# Remark on the range of the corner circle

The manuscript replaces the rounded corner of an equilibrium island by a circle of radius $S/\lambda$. Here $S$ is the edge stiffness at the corner and $\lambda$ is the free energy per added area. The authors conclude that one angular range serves islands of every size. Their figure shows a single calculated island: 20000 atoms at 600 K, with rough values for Cu(111) and one weak sixfold term in the line tension.

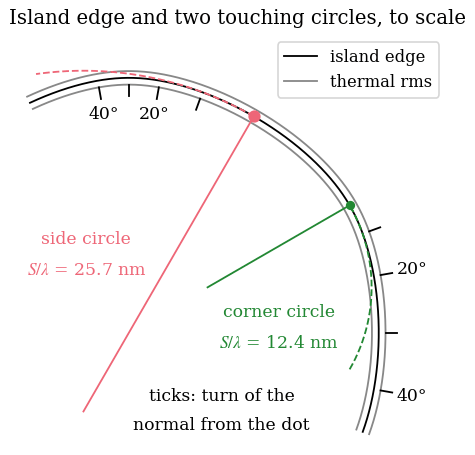

For this island the range can be read off directly. Follow the green dashed arc down from its dot until it cuts the inner grey line, midway between the 20° tick and the next one. Up to a turn of about 25°, then, the circle misses the mean edge by less than the rms thermal displacement. The side circle has its own limit, where the salmon arc cuts the outer grey line; the corner sets the stricter one.

The step to other sizes does not follow from the figure. It needs the growth of two lengths with the area $A$, at fixed temperature and line tension. The gap between circle and edge at a given turn grows as $\sqrt A$, the thermal width only as $A^{1/4}$. With 16 times the atoms, the gap is 4 times as large and the band only twice as wide, so the circle must leave the band earlier.

How much earlier depends on how the gap opens. The circle shares the edge's position, tangent and curvature at the dot, and mirror symmetry removes the next order. The gap therefore starts as the fourth power of the turn, and halving the tolerance shortens the range only by $2^{1/4}\approx1.19$:

$$25^\circ/1.19\approx21^\circ.$$

I ask the authors to add this scaling and to restrict the claim: within their model, the corner circle is good enough to about 20° on either side of the dot, for islands of 20000 to 320000 atoms.